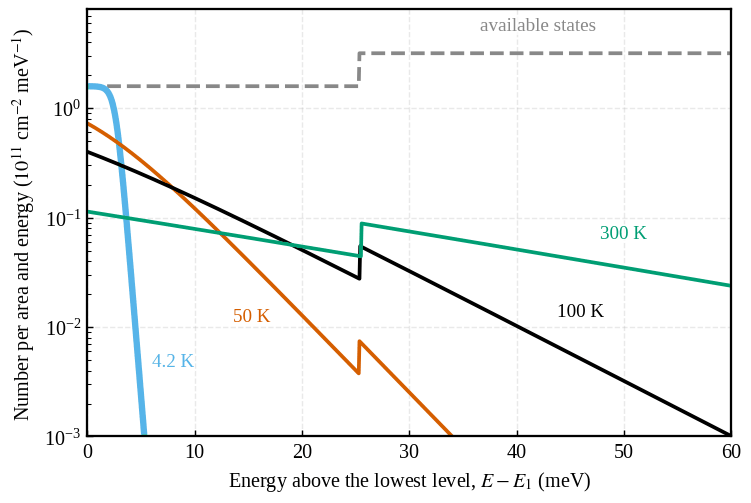

**Subband filling** describes how the electrons of a quantum well are distributed over energy. The example is a model well 5.9 nm wide, with material values close to those of strained silicon, holding $4.2\times10^{11}$ electrons per cm². Its levels come from a calculation in which the electrons and the well potential are made consistent with each other; the two lowest levels are kept.

**Available states.** Motion across the well is quantised, while motion in its plane is free. Each level $E_1, E_2$ is therefore the bottom of a *subband*, which in two dimensions has a constant density of states $D$. The dashed line is flat until the second subband opens, then doubles, because both subbands have the same in-plane mass.

**Filling at low temperature.** The number of electrons per energy is the number of states times the Fermi function,

$$f(E)=\frac{1}{1+e^{(E-\mu)/k_BT}},$$

where $\mu$ is the chemical potential, $k_B$ Boltzmann's constant and $T$ the temperature. At 4.2 K the blue curve starts on the dashed line: nearly every state there is taken. Dividing the electron density by the height of this plateau gives a filled range of about 2.6 meV. The blue curve has fallen to half the dashed line at this energy, which marks $\mu$.

**The sinking chemical potential.** A state at $\mu$ is half filled. The orange 50 K curve begins slightly below half the height of the dashed line, so $\mu$ has already dropped below the lowest level. The electron number is fixed; as the electrons spread upwards, the occupation at the bottom must fall.

**The thermal tail.** Far above $\mu$, $f$ becomes proportional to $e^{-E/k_BT}$, a straight line on the logarithmic axis. Its slope is a thermometer. Between the top of its jump and the right edge of the frame, the black curve falls by a factor of about 55 over 34.6 meV, so $k_BT\approx34.6/\ln 55\approx8.6$ meV, or 100 K.

**The second subband.** At the jump each curve doubles, yet $f$ is continuous there: only the number of states changes. For a thermal tail, the populations of the two subbands have the ratio

$$\frac{N_2}{N_1}\approx e^{-(E_2-E_1)/k_BT}.$$

This is also the height of the curve just before the jump divided by its height at the left edge. For the teal 300 K curve the ratio is about 0.4, which places $0.4/1.4$, or somewhat over a quarter, of the electrons in the second subband.

Energy alone does not identify the subband. Beyond the jump, half the electrons still belong to the first one, moving fast in the plane. At 300 K, therefore, more than half of all electrons in this two-level model have energies above $E_2$, twice the share that occupies the second subband.

Cost: the calculation behind this took 0.14 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
